Tungsten hexafluoride, WF₆, is an octahedron, and each bond feels what the others do. If one W–F bond is stretched by a small amount, how do the four bonds at right angles to it respond? Two stretching wavenumbers are enough to find out: $\nu_A$ of the breathing mode (A1g), in which all six bonds lengthen together, and $\nu_E$ of the doubly degenerate stretch (Eg).

The maps below turn such a pair into force constants. Here $f_r$ belongs to a single bond, $f_t$ couples opposite bonds, and $f_c$ couples two bonds at 90°, with energy $f_c r_i r_j$ for each such pair, where $r_i$ is the change in length of bond $i$.

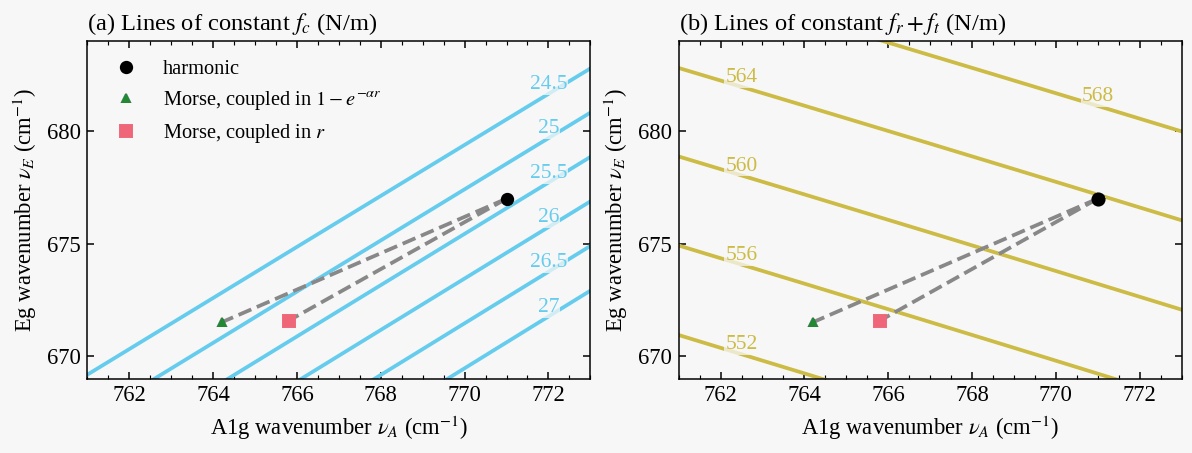

The black dot is the harmonic pair given for this problem. The other two markers are fundamentals, the spacings from the ground level to the first excited level, calculated in a quantum model that keeps the black dot's harmonic constants but gives each bond a Morse potential. They differ in the variable used to write the coupling between bonds; $\alpha$ sets the width of the Morse well.

**Problem.** One bond is stretched by $\delta = 2.0$ pm. The opposite bond is held at its equilibrium length and all angles stay at 90°.

(a) By how much does each of the other four bonds change?

(b) Someone uses the Morse fundamentals as if they were harmonic wavenumbers. In which direction does the answer to (a) move for each marker?

**Solution to (a)**

By symmetry the four bonds change by the same length $s$. Consider one of them. Its own stiffness contributes $f_r s$ to the force balance and its opposite partner $f_t s$. Of its four neighbours at 90°, one is stretched by $\delta$, one is held fixed, and two have changed by $s$. At rest,

$$(f_r+f_t)\,s+f_c\,\delta+2f_c\,s=0,\qquad \frac{s}{\delta}=-\frac{f_c}{f_r+f_t+2f_c}.$$

The separate values of $f_r$ and $f_t$ aren't needed. Each panel supplies one of the two quantities that remain.

In panel (b) the black dot practically touches the 564 N/m line. In panel (a) it lies about one fifth of the way from the blue line just beneath it to the next line above. Read those two labels, interpolate, and note that $f_c$ decreases upwards. Put your value into

$$\frac{s}{\delta}=-\frac{f_c}{564\ \text{N/m}+2f_c}.$$

You should get $-0.041$. Each of the four bonds therefore **shortens by about 0.08 pm**.

**Solution to (b)**

You could read both maps again at each marker, but there is a quicker way. In both modes tungsten stays at rest and only fluorine moves, so with fluorine mass $m$ and speed of light $c$,

$$m(2\pi c\,\nu_A)^2=f_r+f_t+4f_c,\qquad m(2\pi c\,\nu_E)^2=f_r+f_t-2f_c.$$

Solve for $f_c$ and $f_r+f_t$ and insert them in the result of (a). The mass cancels:

$$\frac{s}{\delta}=-\frac{1-x}{2(2+x)},\qquad x=\left(\frac{\nu_E}{\nu_A}\right)^2.$$

As a check, the black dot has $x=(677/771)^2=0.771$, which gives $-0.229/5.542=-0.041$ again.

The response depends only on the ratio of the wavenumbers. Its contours, which are in neither panel, are straight lines that would pass through the origin $\nu_A=\nu_E=0$, far outside the frame. The one through the black dot also passes through

$$\nu_A=763\ \text{cm}^{-1},\qquad \nu_E=763\times\frac{677}{771}=670\ \text{cm}^{-1}.$$

Lay a ruler through these two points in either panel. It runs between the dashed lines, with one Morse marker on each side. Below the ruler $\nu_E/\nu_A$ is smaller, so the calculated shortening is larger; above it, the shortening is smaller. **The two forms of coupling shift the answer in opposite directions.**

The shifts are small: the formula gives 4.2% of $\delta$ for the square and 4.1% for the triangle.

**What the ruler adds**

Now compare the markers as sources of force constants. In panel (a), the dashed line to the square runs almost parallel to the blue lines, so $f_c$ hardly changes. The line to the triangle cuts across one of them. In panel (b), both lose roughly 9 N/m, the triangle slightly more. The triangle is thus the poorer source for both constants.

Yet it lies closer to your ruler, so it gives the better value of $s/\delta$. At the triangle, $f_c$ and $f_r+f_t$ have both fallen by about 2%, and a common percentage cancels in their ratio. At the square, $f_c$ is nearly right while the sum is too low, so little cancels.

The two markers aren't error limits for the real molecule, since the model omits other anharmonic couplings between bonds and all those between bonds and bends. For any further pair of wavenumbers, though, the same ruler tells you at once whether the calculated response rises or falls.